Half-power limit of a conducting sheet, and sheet resistance from microwave power readings

Premises and conventions

An implanted layer lies on a free-standing, non-magnetic membrane, with vacuum on both sides and no reflector behind it. The structure is laterally uniform, isotropic and unbounded. Its total thickness is d, and its relative permittivity ε, which excludes the free carriers, is real. Conduction is ohmic, with a real conductivity σ(z), and the sheet resistance Rs is defined by 1/Rs = ∫σ dz.

A plane wave of angular frequency ω, wavenumber k = ω/c and intensity S arrives from one side along the normal z. Fields vary as exp(−iωt), and all powers are time averages per unit area. With the vacuum impedance Z0 = μ0c = 376.7 Ω, define

x = Z0/Rs,   b = (ε − 1)kd,   y = x − ib.

The structure is taken to be electrically thin, kd(1 + |y|) ≪ 1, and is modelled as a current sheet at z = 0. All results below belong to this sheet model. Two abbreviations are used throughout:

p = 2x/(2 + x),   q = (2 − x)/(2 + x),   so that p + q = 1.

Statement

I. Half-power limit. The reflected, transmitted and absorbed fractions of the incident power are

R = (x² + b²)/D,   T = 4/D,   A = 4x/D,   with D = (2 + x)² + b².   (1)

The absorbed fraction cannot exceed 1/2. It reaches 1/2 at b = 0 and x = 2, that is, at Rs = Z0/2 = 188.4 Ω per square. For b = 0,

A = 4x/(2 + x)² = (1 − q²)/2.   (2)

II. Inversion of the absorption alone. For b = 0, each value 0 < A < 1/2 is produced by two sheet resistances,

Rs = (Z0/2)(1 + q)/(1 − q),   q = ±√(1 − 2·A),   (3)

whose product is Z0²/4. A small error in A causes the error δ ln Rs = −(δ ln A)/q, and the factor 1/|q| diverges at the half-power point.

III. Inversion of two readings. For known b, the absorbed power Pa = AS and the transmitted power Pt = TS determine both Rs and S uniquely. For b = 0,

Rs = Z0 Pt/Pa,   S = (2Pt + Pa)²/(4Pt).   (4)

The first of these formulas holds for any b.

IV. Errors. Small relative errors δa = δ ln Pa and δt = δ ln Pt carry through (4), to first order, as

δ ln Rs = δt − δa,   δ ln S = p δa + q δt.   (5)

If they are independent, with zero means and standard deviations ηa and ηt, the variance U of ln Rs, the variance V of ln S and their covariance C are

U = ηa² + ηt²,   V = p²ηa² + q²ηt²,   C = qηt² − pηa².   (6)

V. Several sheets under one intensity. Let independent pairs of readings, numbered i, be taken at a common S. Let ui and si be the values of ln Rs and ln S that (4) gives for pair i, in fixed units, and put βi = Ci/Vi. To first order in the errors, the weighted least-squares estimates s* and ui* and their variances V* and Wi are

1/V* = Σ 1/Vi,   s* = V* Σ si/Vi,   (7)

ui* = ui − βi(si − s*),   Wi = ηa²ηt²/Vi + βi²V*.   (8)

The inverse problem

An implanted layer on a thin membrane is exposed to a wave of 2.45 GHz after each of three successive stages of an anneal. A calorimetric reading gives Pa, and a non-reflecting detector behind the membrane gives Pt. The incident intensity is the same on all three occasions but is not known. The readings are made for the exercise and rounded to three figures.

Stage | Pa (mW/cm²) | Pt (mW/cm²)
1 | 361 | 341
2 | 405 | 201
3 | 363 | 96.4

The errors of the six readings are independent, with relative standard deviations ηa = 2 % and ηt = 1 %. For the model membrane we assume a total thickness d = 500 nm and a permittivity ε = 12.

Wanted are the three sheet resistances and the incident intensity, with their standard errors, and the position of each stage relative to the half-power point.

Solution

Each stage separately. We set b = 0 and check this choice afterwards. Equations (4) and (6) give the following values, where ± denotes one standard error.

Stage | x | q | Rs (Ω per square) | S (mW/cm²)
1 | 1.059 | 0.308 | 355.9 ± 8.0 | 797.5 ± 11.3
2 | 2.015 | -0.004 | 187.0 ± 4.2 | 810.0 ± 16.3
3 | 3.766 | -0.306 | 100.0 ± 2.2 | 801.1 ± 21.1

The relative error of Rs is √U = 2.2 % at every stage, because U does not depend on x.

All stages together. Equation (7) gives the common intensity

S = 801.6 ± 8.5 mW/cm².

The scatter of the three separate intensities is measured by χ² = Σ (si − s*)²/Vi = 0.40. This lies below the expectation value 2 derived in the proof of V, so the readings are consistent with a single intensity. Equation (8) then gives the final sheet resistances, and (2) gives the absorbed fractions that belong to them.

Stage | Rs (Ω per square) | Relative error (%) | A
1 | 353.7 ± 6.8 | 1.9 | 0.453
2 | 188.9 ± 2.7 | 1.5 | 0.500
3 | 100.0 ± 1.1 | 1.1 | 0.453

The condition of a common intensity has reduced all three errors. Stage 1 lies on the resistive side of the absorption maximum, stage 2 agrees with Z0/2 within its standard error, and stage 3 lies on the conductive side. The finished layer, of 100 Ω per square, absorbs 45.3 % of the incident power, reflects 42.7 % and transmits 12.0 %. Since its q is negative, any further fall of Rs lowers the power it absorbs at fixed S.

The sheet resistance Rs runs along the logarithmic axis of the figure, which shows the fractions (1) for b = 0 and the readings divided by the fitted S, placed at the final resistances with stages 1 to 3 from right to left. The absorbed fraction is symmetric about its maximum of 1/2 at Z0/2 = 188.4 Ω per square, so stages 1 and 3, on opposite flanks, absorb almost equally. The transmitted fraction rises steadily with Rs and tells them apart, being 42.6 % at stage 1 and 12.0 % at stage 3.

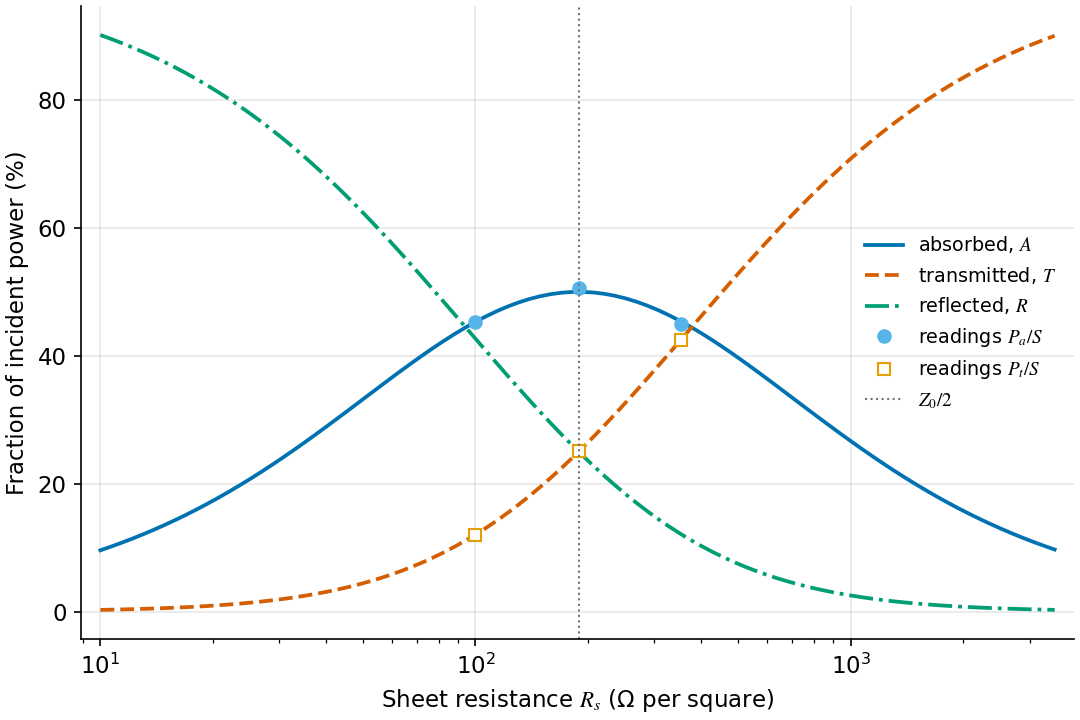

What the calorimeter alone would give. Suppose that S were known without error and equal to the fitted value, and that Pt had not been read. Equation (3) then gives 98.1 or 362 Ω per square for stage 1, and 99.9 or 355 Ω per square for stage 3. The two calorimeter readings differ by less than one standard error, although the sheet resistances differ by a factor of 3.5. Even with the correct branch chosen, the error at stage 3 is amplified by 1/|q| = 3.3 and becomes 6.5 %.

At stage 2 the quotient Pa/S is 0.505. It exceeds 1/2 by less than its standard error, and (3) has no real solution. Near the maximum, linear error propagation has to be replaced by an interval. By (2), A lies within a relative distance ηa of 1/2 when |q| ≤ √ηa. By (3), this covers all sheet resistances from 142 to 250 Ω per square.

Check of the premises. The assumed membrane has kd = 2.6 × 10⁻⁵ and b = 2.8 × 10⁻⁴. The thinness parameter kd(1 + |y|) is greatest at stage 3, where it equals 1.2 × 10⁻⁴. Restoring b in (1) leaves the Rs of (4) unchanged and multiplies its S by 1 + b²/(2 + x)². The added term is greatest at stage 1, where it equals 8.5 × 10⁻⁹, less than a thousandth of the relative standard error of the fitted S.

Proof of I

Let E and H be the tangential fields, signed so that Z0H = E in a wave travelling towards +z. Faraday's law reads dE/dz = ikZ0H. Inside the structure Z0|H| is at most of order (1 + |y|)|E|, so the relative change of E across it is at most of order kd(1 + |y|). In the thin limit E is therefore continuous and has a single value in the sheet.

The conduction and polarisation currents have the density [σ − iωε0(ε − 1)]E. Integration over the thickness, with Z0ωε0 = k, gives the sheet current K = yE/Z0. By Ampère's law, H in front of the sheet exceeds H behind it by K.

Let r and t be the reflected and transmitted electric amplitudes, divided by the incident one. The reflected wave has Z0H = −E, so the two boundary conditions are

1 + r = t,   (1 − r) − t = yt.

Their solution is t = 2/(2 + y) and r = −y/(2 + y). Both sides are vacuum, so R = |r|² and T = |t|². The Joule power per unit area is |E|²/(2Rs), with E equal to t times the incident amplitude E0, while S = |E0|²/(2Z0). Hence

A = x|t|² = xT.   (9)

Since |2 + y|² = D, these are the fractions (1). Their numerators add up to D, so R + T + A = 1.

The bound follows from this energy balance and the continuity condition r = t − 1:

A = 1 − |t − 1|² − |t|² = 1/2 − 2|t − 1/2|².

Thus A ≤ 1/2, and equality requires t = 1/2, which means y = 2. At that point R = T = 1/4. For b = 0 we have t − 1/2 = q/2, which gives the second form of (2).

Proof of II

Equation (2) gives q² = 1 − 2·A. Solving the definition of q for x gives x = 2(1 − q)/(1 + q), and Rs = Z0/x is then (3). Reversing the sign of q inverts the factor (1 + q)/(1 − q), so the product of the two roots is (Z0/2)².

For b = 0, differentiation with d ln x = −d ln Rs gives

d ln A/d ln Rs = −q,   d ln T/d ln Rs = p.   (10)

The first relation is the error law of II. It also shows that A falls with falling Rs when x > 2, where q is negative.

Proof of III and IV

By (9), Pa/Pt = A/T = x, whatever the values of S and b. This is the first formula of (4). Next, S = Pt/T = Pt[(2 + x)² + b²]/4. With b = 0 and x = Pa/Pt this is the second formula, and keeping b supplies the factor used in the check of the premises.

Taking logarithms of Pa = AS and Pt = TS and using (10) gives

δa = δ ln S − q δ ln Rs,   δt = δ ln S + p δ ln Rs.

Because p + q = 1, the difference δt − δa equals δ ln Rs, and the combination p δa + q δt equals δ ln S. This proves (5). Averaging the squares and the product of the two expressions, with zero mean for δa δt, gives (6). At the half-power point q = 0 and p = 1, so there the calorimeter alone fixes S to first order, and the information on Rs comes from comparing Pt with it.

Proof of V

For one pair of readings write δu = δ ln Rs and δs = δ ln S, and define w = δu − β δs with β = C/V. The covariance of w with δs is C − βV = 0. From (6),

UV − C² = ηa²ηt²(p + q)² = ηa²ηt²,

so w has the variance U − C²/V = ηa²ηt²/V.

The linear map from (δa, δt) to the uncorrelated pair (δs, w) is invertible. It therefore turns δa²/ηa² + δt²/ηt² into δs²/V + Vw²/(ηa²ηt²). For trial values s′ and ui′ of the parameters, the weighted sum of squared residuals becomes

Σ { (si − s′)²/Vi + Vi[ui − ui′ − βi(si − s′)]²/(ηa²ηt²) }.

Each ui′ occurs in a single square bracket and can be chosen to make it vanish. The remaining sum is least when s′ is the weighted mean (7), whose variance is V*² Σ 1/Vi = V*. This gives the estimates in (7) and (8).

The error of ui* is wi + βi δs*. Since wi is uncorrelated with the δs of its own pair and of every other pair, the two variances add, which gives Wi. Finally, si has the covariance V* with s*, so si − s* has the variance Vi − V*. The expectation value of χ² is then Σ (1 − V*/Vi), which is 2 for three pairs.

A calibration error common to all stages

Suppose that every calorimeter reading is too high by the same small fraction g. By (5), each ui shifts by −g and each si by pi g. Equations (7) and (8) then give

δs* = p* g,   δui* = −[1 + βi(pi − p*)]g,   with p* = V* Σ pi/Vi.

For the present data the fitted intensity rises by the fraction 0.88 g, and the sheet resistance of stage 3 falls by the fraction 0.66 g. These shifts are not contained in the standard errors above. If both instruments share one calibration factor, (4) shows that it multiplies S and cancels from all three sheet resistances.